# The random two-phase medium as a two-state chain

A porous silica interlayer dielectric has two phases, silica and empty pore. When its correlation function is a single exponential, the correlation length and the silica fraction give the interface area and the mean chords in closed form. The smallest model with this property has two states, silica and pore, visited in turn along a straight line. A colouring of space by random planes realises the same chain in three dimensions.

## Conventions

The medium is statistically homogeneous and isotropic, and its extent is taken as infinite compared with the correlation length. Let $\chi(\mathbf x)=1$ in silica and $0$ in a pore, with $\langle\chi\rangle=\phi$. The normalised correlation function $\gamma(r)$ is defined by

$$
\langle\chi(\mathbf x)\chi(\mathbf x+\mathbf r)\rangle=\phi^2+\phi(1-\phi)\,\gamma(r),\qquad \gamma(0)=1 .
$$

The scattering vector has magnitude $q=(4\pi/\lambda)\sin\theta$, where $2\theta$ is the scattering angle. The intensity $I(q)$ is the elastic differential cross-section per unit volume and unit solid angle, in the first Born approximation and with the polarisation factor divided out. The phases differ in scattering length density by $\Delta\rho$. For $q>0$ the mean density does not contribute, and the average over directions of $\mathbf r$ gives

$$
I(q)=\phi(1-\phi)(\Delta\rho)^2\int_0^\infty 4\pi r^2\,\gamma(r)\,\frac{\sin qr}{qr}\,dr .
$$

## The model in space

Draw random planes $\mathbf n\cdot\mathbf x=p$. The normals $\mathbf n$ are uniform on a unit hemisphere, and the offsets $p$ form a Poisson process with $\tau$ planes per unit length of $p$, all orientations counted together. The planes divide space into convex cells. Colour each cell independently: silica with probability $\phi$, pore with probability $1-\phi$.

Take a segment of length $r$ along the unit vector $\mathbf u$. For a given normal, the planes that cut it have offsets in an interval of length $r|\mathbf n\cdot\mathbf u|$. The hemisphere average is

$$
\langle|\mathbf n\cdot\mathbf u|\rangle=\int_0^{\pi/2}\cos\vartheta\,\sin\vartheta\,d\vartheta=\frac12 ,
$$

so the number of cuts is a Poisson variable with mean $\tau r/2$. Define

$$
a=\frac{2}{\tau}.
$$

Cuts then occur along the line at the rate $1/a$. Because the cells are convex, a line that has left a cell does not return to it. Each cut therefore brings a fresh, independent colour.

## Solving the two-state chain

At a cut, a line in silica changes phase with probability $1-\phi$, and a line in a pore changes phase with probability $\phi$. Let $\mathbf p(r)$ be the column of probabilities for silica and pore, in this order, at distance $r$ from a starting point. It obeys $d\mathbf p/dr=G\mathbf p$ with

$$
G=\frac1a\begin{pmatrix}-(1-\phi)&\phi\\ 1-\phi&-\phi\end{pmatrix}.
$$

The eigenvalues are $0$ and $-1/a$. Hence $G^2=-G/a$, and the exponential series sums to

$$
e^{Gr}=\mathbb 1+a\left(1-e^{-r/a}\right)G .
$$

Its first diagonal element is the probability of finding silica at distance $r$ from a point in silica:

$$
P_{ss}(r)=\phi+(1-\phi)e^{-r/a}.
$$

The starting point lies in silica with probability $\phi$. The joint probability is therefore

$$
\phi P_{ss}(r)=\phi^2+\phi(1-\phi)e^{-r/a},
$$

and comparison with the definition gives

$$
\gamma(r)=e^{-r/a}.
$$

The chain also gives the chords, which are the uninterrupted intervals of one phase along a line. Silica is left at the constant rate $(1-\phi)/a$, so its chord lengths $\ell$ have the density

$$
f_s(\ell)=\frac{1-\phi}{a}\,e^{-(1-\phi)\ell/a},\qquad \bar\ell_s=\frac{a}{1-\phi}.
$$

Exchanging the phases gives $\bar\ell_p=a/\phi$ for the pores.

The same mean follows from counting cells. A silica chord crosses $n$ consecutive silica cells with probability $(1-\phi)\phi^{n-1}$. The mean number of cells is

$$
\sum_{n=1}^{\infty}n(1-\phi)\phi^{n-1}=\frac1{1-\phi},
$$

and each cell contributes a mean length $a$.

Finally, the interface area can be counted directly. For a fixed normal, the area cut from a volume $V$, integrated over all offsets, equals $V$. The planes thus have area $\tau$ per unit volume. A plane element belongs to the silica–pore interface when the cells on its two sides have different colours, which has probability $2\phi(1-\phi)$. Hence

$$
\frac SV=2\phi(1-\phi)\tau=\frac{4\phi(1-\phi)}a .
$$

## The scattered intensity

With the exponential correlation function, the required integral is

$$
\int_0^\infty r e^{-r/a}\sin qr\,dr
=\operatorname{Im}\frac{1}{(1/a-iq)^2}
=\frac{2qa^3}{(1+q^2a^2)^2}.
$$

Multiplication by $4\pi/q$ and the contrast factor gives the Debye–Anderson–Brumberger form

$$
I(q)=\frac{8\pi a^3\phi(1-\phi)(\Delta\rho)^2}{(1+q^2a^2)^2}.
$$

Let $I_0=8\pi a^3\phi(1-\phi)(\Delta\rho)^2$ denote its limit for $q\to0$. The reciprocal square root is

$$
I(q)^{-1/2}=I_0^{-1/2}\left(1+a^2q^2\right).
$$

Plotted against $q^2$, it is a straight line whose slope divided by its intercept equals $a^2$.

## Numbers for a model dielectric

Let the model dielectric have an assumed plane density $\tau=1\ \mathrm{nm^{-1}}$, an assumed silica fraction $\phi=0.7$ and an assumed contrast $\Delta\rho=1.8 \times 10^{11}\ \mathrm{cm^{-2}}$ for X-rays. The results below belong to this model.

The correlation length is $a=2$ nm. At a distance $r=a$ from a point in silica, the probability of finding silica is $P_{ss}(a)=0.810$. The limiting intensity is $I_0=1370\ \mathrm{cm^{-1}}$ per steradian.

For the linear plot, define the dimensionless ordinate $y=(I/I_u)^{-1/2}$ with $I_u=1\ \mathrm{cm^{-1}}$ per steradian. Three chosen scattering vectors give the following values.

| $q$ / nm$^{-1}$ | $q^2$ / nm$^{-2}$ | $I$ / (cm$^{-1}$ sr$^{-1}$) | $y$ |
|---:|---:|---:|---:|
| 0.1 | 0.0100 | 1260 | 0.02812 |
| 0.5 | 0.250 | 342 | 0.05407 |
| 1 | 1 | 54.7 | 0.1352 |

The line through the first and third points has slope $m=0.1081\ \mathrm{nm^2}$ and intercept $y_0=0.02704$. At the middle $q^2$ it gives $y=0.05407$, which agrees with the table. The correlation length recovered from the line is

$$
\sqrt{m/y_0}=2\ \mathrm{nm}.
$$

## Comparison with the general statement

Now drop the planes and the independent colours. Keep a homogeneous, isotropic two-phase medium with sharp interfaces and $\gamma(r)=e^{-r/a}$. The intensity formula follows as before, since its derivation used $\gamma(r)$ and no other feature of the model.

For the interface area, consider a short segment of length $r$. An interface element presents, on average over directions, half its area to a line. The mean number of crossings is therefore $(r/2)(S/V)$. Assume that multiple crossings contribute at higher order in $r$. The two ends then lie in different phases with probability $(r/2)(S/V)$ to first order. The definition of $\gamma$ gives the same probability as

$$
\left\langle[\chi(\mathbf x)-\chi(\mathbf x+\mathbf r)]^2\right\rangle
=2\phi(1-\phi)[1-\gamma(r)] .
$$

Equating the terms linear in $r$ yields

$$
\frac SV=-4\phi(1-\phi)\gamma'(0)=\frac{4\phi(1-\phi)}a .
$$

Along a long line, crossings into and out of silica alternate, so there are $(S/V)/4$ silica chords per unit length. They cover the fraction $\phi$ of the line. Their mean length, and that of the pore chords by the same argument, is

$$
\bar\ell_s=\frac{4\phi V}{S}=\frac a{1-\phi},\qquad
\bar\ell_p=\frac{4(1-\phi)V}{S}=\frac a\phi .
$$

The direct counts in the plane model and the general relations give these values for the model dielectric:

| Quantity | Direct count | General relation |
|---|---:|---:|
| $S/V$ / nm$^{-1}$ | 0.420 | 0.420 |
| $\bar\ell_s$ / nm | 6.67 | 6.67 |
| $\bar\ell_p$ / nm | 2.86 | 2.86 |

The large-$q$ limit supplies another comparison. From the intensity formula,

$$
\lim_{q\to\infty}q^4I(q)=\frac{8\pi\phi(1-\phi)(\Delta\rho)^2}{a}
=2\pi(\Delta\rho)^2\frac SV ,
$$

which is Porod's law for a sharp interface, with the area already obtained by counting planes.

The scattering vector $q$ is varied on logarithmic axes to compare the full intensity with its two limits, at fixed $\tau=1\ \mathrm{nm^{-1}}$, $\phi=0.7$ and $\Delta\rho=1.8 \times 10^{11}\ \mathrm{cm^{-2}}$. The limits $I_0$ and Porod's law cross at $q=1/a$, where the full intensity is a quarter of $I_0$. Towards small $q$ the curve levels off at $I_0$, and towards large $q$ it joins the Porod line.

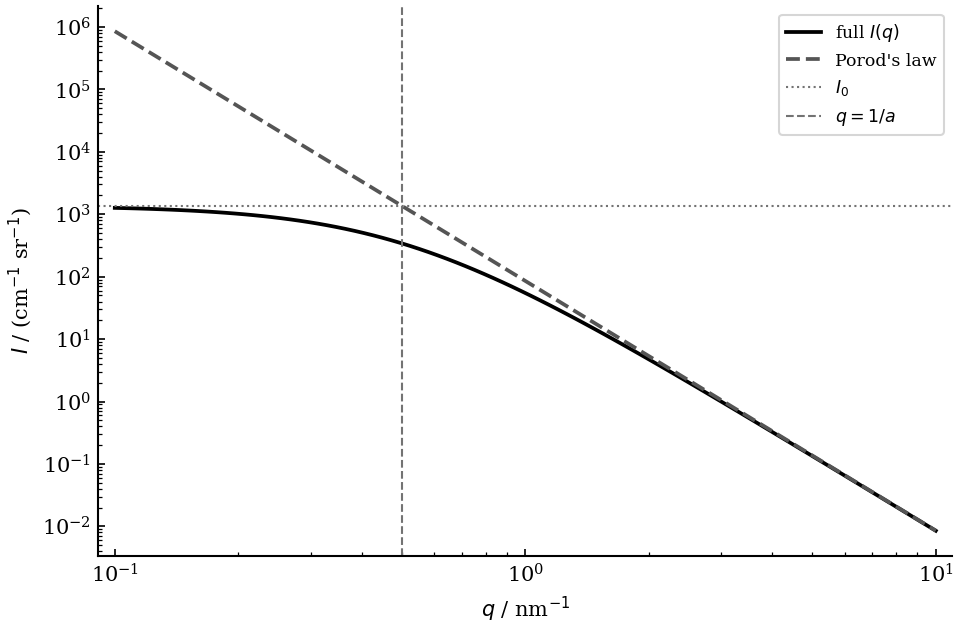

The general argument fixes the mean chords. The exponential chord densities follow from the Poisson cuts and the independent colours, which together make the phase along a line a two-state Markov chain.

## What the line determines

The slope and intercept determine $a$ without knowledge of $\phi$ or $\Delta\rho$. If $\Delta\rho$ is known, the intensity $I_0=I_u/y_0^2$ also determines

$$
w=\phi(1-\phi)=\frac{I_0}{8\pi a^3(\Delta\rho)^2},
\qquad
\phi=\frac{1\pm\sqrt{1-4w}}2 .
$$

For the model line, $w=0.210$, and the two roots are $\phi=0.700$ and $\phi=0.300$. Both give the same $S/V=4w/a$ and the same pair of mean chords. They differ in which chord belongs to silica. The intensity is unchanged when $\phi$ is replaced by $1-\phi$, so assigning the chords to their phases requires one further datum: which phase occupies the larger volume.